\section*{Boron under a static field oxide: what moves the interface concentration?}

\subsection*{Setting and question}

Uniformly boron-doped silicon lies under a deposited, initially undoped field oxide, 500 nm thick. It is annealed in nitrogen at 1100 $^\circ$C for 3600 s. The oxide does not grow, so the interface stays where it is. The doping is 10¹⁷ cm$^{-3}$.

The model uses these assumed parameters at the anneal temperature:
\begin{itemize}
\item boron diffusivity in silicon, $D$: 1.5 × 10⁻¹³ cm$^2$/s;
\item boron diffusivity in the oxide, $D_o$: 3 × 10⁻¹⁷ cm$^2$/s;
\item segregation coefficient, $m$: 0.3, defined as the concentration on the silicon side of the interface divided by that on the oxide side.
\end{itemize}

\textbf{Question.} Each change below is made alone, starting from this base case. Does the boron concentration $C_s$ on the silicon side of the interface rise, fall or stay put, and by how much?
\begin{enumerate}
\item The anneal lasts four times as long.
\item $D_o$ is 100 times larger.
\item $D$ is four times larger.
\item $m$ takes the assumed value 3.
\item The temperature is 1000 $^\circ$C. The assumed activation energies are 3.5 eV for $D$ and 4.0 eV for $D_o$, and $m$ is held fixed.
\end{enumerate}

\subsection*{The result we need}

Put the interface at $x=0$, with silicon at $x>0$ and oxide at $x<0$. Both layers are modelled as half-infinite. The diffusivities are constant in space and time, there is no drift in an electric field, and no boron is stored at the interface itself. Initially the silicon holds $C_b$ everywhere and the oxide holds none.

For a constant $C_s$, the diffusion equation and these initial conditions are satisfied by
\begin{equation}
C(x,t)=C_s+(C_b-C_s)\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad x>0,
\label{eq:si}
\end{equation}
\begin{equation}
C_o(x,t)=\frac{C_s}{m}\,\mathrm{erfc}\!\left(\frac{-x}{2\sqrt{D_ot}}\right),\qquad x<0.
\label{eq:ox}
\end{equation}
The prefactor in \eqref{eq:ox} expresses local equilibrium, $C(0,t)=m\,C_o(0,t)$. Boron that leaves the silicon must enter the oxide, so $D\,\partial C/\partial x=D_o\,\partial C_o/\partial x$ at $x=0$. Inserting the two profiles gives
\begin{equation}
(C_b-C_s)\sqrt{\frac{D}{\pi t}}=\frac{C_s}{m}\sqrt{\frac{D_o}{\pi t}} .
\label{eq:flux}
\end{equation}
The factor $1/\sqrt{\pi t}$ cancels. A constant $C_s$ therefore satisfies the balance at every $t>0$, and its value is
\begin{equation}
C_s=\frac{C_b}{1+r},\qquad r=\frac{1}{m}\sqrt{\frac{D_o}{D}} .
\label{eq:cs}
\end{equation}

The number $r$ compares the oxide's ability to take up boron with the silicon's ability to supply it. The fractional depletion at the interface is
\begin{equation}
\delta=\frac{C_b-C_s}{C_b}=\frac{r}{1+r}.
\label{eq:delta}
\end{equation}
If a change multiplies $r$ by $k$, the depletion is multiplied by
\begin{equation}
\frac{\delta'}{\delta}=k\,\frac{1+r}{1+kr}.
\label{eq:response}
\end{equation}
This factor lies between 1 and $k$, whether $k$ is larger or smaller than 1. We can thus bound the response before calculating it.

In the base case $r$ is 0.0471, $C_s$ is 9.55 × 10¹⁶ cm$^{-3}$ and the depletion is 4.50 \%.

\subsection*{First by reasoning}

\textbf{1. Longer anneal: no change in $C_s$.} Supply and uptake both slow down as $1/\sqrt{t}$, so their balance is unaffected. What grows is the depleted region. Integrating $C_b-C$ over the silicon gives the boron lost per unit area,
\begin{equation}
Q=2(C_b-C_s)\sqrt{\frac{Dt}{\pi}}=\frac{2C_s}{m}\sqrt{\frac{D_ot}{\pi}} .
\label{eq:dose}
\end{equation}
A fourfold time doubles both the diffusion length and the loss.

\textbf{2. Faster diffusion in the oxide: $C_s$ falls.} The oxide carries boron away from the interface more readily. Since $r\propto\sqrt{D_o}$, we have $k=$ 10. The depletion grows by less than this factor, so $C_s/C_b$ must stay above 0.550.

\textbf{3. Faster diffusion in silicon: $C_s$ rises.} The substrate resupplies the interface more readily. Here $k=1/2$, so the depletion shrinks, but to no less than half its base value. The loss $Q$ nevertheless increases: by the second form of \eqref{eq:dose}, it is proportional to $C_s$ when $m$, $D_o$ and $t$ are fixed.

The plot below compares the silicon profiles \eqref{eq:si} for the base case, a fourfold time and a fourfold $D$, with $m=$ 0.3 and $D_o=$ 3 × 10⁻¹⁷ cm$^2$/s held fixed. Both changes double the diffusion length $2\sqrt{Dt}$ and so widen the depleted region. The longer anneal leaves the interface value where it was, whereas the larger $D$ raises it.

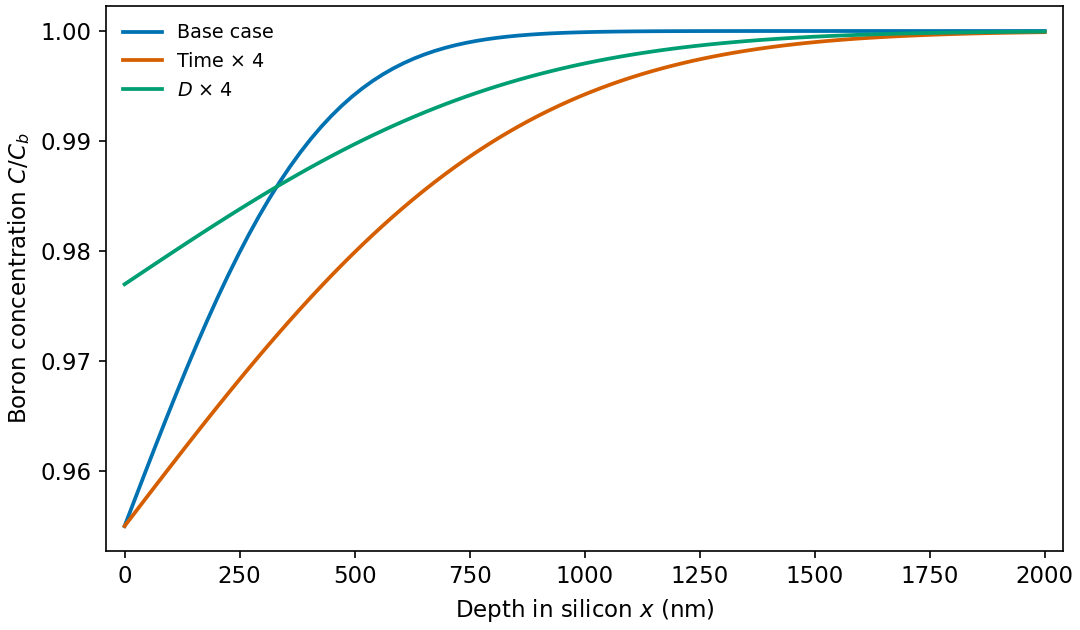

\textbf{4. Larger $m$: $C_s$ rises, but not above $C_b$.} The oxide side now needs less boron to be in equilibrium with the silicon, so uptake is weaker. It is tempting to expect pile-up when $m>1$. With a static, initially undoped oxide there is none: $r$ is positive for every positive $m$, and \eqref{eq:cs} then gives $C_s<C_b$.

\textbf{5. Lower temperature: $C_s$ rises slightly.} Both diffusivities fall, but $r$ depends on their ratio. With activation energies $E$ in silicon and $E_o$ in oxide,
\begin{equation}
k=\exp\!\left[-\frac{E_o-E}{2k_B}\left(\frac{1}{T_2}-\frac{1}{T_1}\right)\right],
\label{eq:temp}
\end{equation}
where $T_1$ and $T_2$ are the old and new absolute temperatures and $k_B$ is the Boltzmann constant. Here $E_o>E$ and $T_2<T_1$, so $k<1$. Equal activation energies would give no response at all.

\subsection*{Then by calculation}

Equation \eqref{eq:cs} gives the following values. The last column is the change in $C_s$ relative to the base case.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $r$ & $C_s/C_b$ & Change in $C_s$ (\%)\\
\hline
Base & 0.0471 & 0.9550 & --\\
1. Time $\times 4$ & 0.0471 & 0.9550 & 0\\
2. Larger $D_o$ & 0.471 & 0.6796 & −28.8\\
3. $D\times 4$ & 0.0236 & 0.9770 & 2.30\\
4. Larger $m$ & 0.00471 & 0.9953 & 4.22\\
5. Lower temperature & 0.0399 & 0.9616 & 0.693\\
\hline
\end{tabular}
\end{center}

Every sign agrees with the reasoning. Three details are worth checking yourself:
\begin{itemize}
\item In case 1 the loss rises from 1.18 × 10¹¹ to 2.36 × 10¹¹ cm$^{-2}$, although $C_s$ stays fixed.
\item In case 2 the depletion grows by a factor of 7.12, below the bound $k$. The lower $C_s$ also lowers the oxide-side concentration that drives the uptake.
\item In case 5 the factor $k$ is 0.847. Over the same temperature step $D$ falls to 9.80 \% of its base value, yet most of that fall cancels in the ratio $D_o/D$.
\end{itemize}

\subsection*{Is the oxide thick enough?}

Formula \eqref{eq:cs} contains no oxide thickness because the oxide was taken as half-infinite. This requires the diffusion length $2\sqrt{D_ot}$ to stay well below the thickness. Case 2 has the largest value of the five, 65.7 nm, against 500 nm of oxide. At the depth of the outer surface, profile \eqref{eq:ox} has then dropped to 5.42 × 10⁻²⁷ of its interface value.

\subsection*{Rule to take away}

Under the stated premises, ask what the change does to $r$. If $r$ rises, $C_s$ falls; if $r$ falls, $C_s$ rises towards $C_b$; if $r$ is unchanged, so is $C_s/C_b$.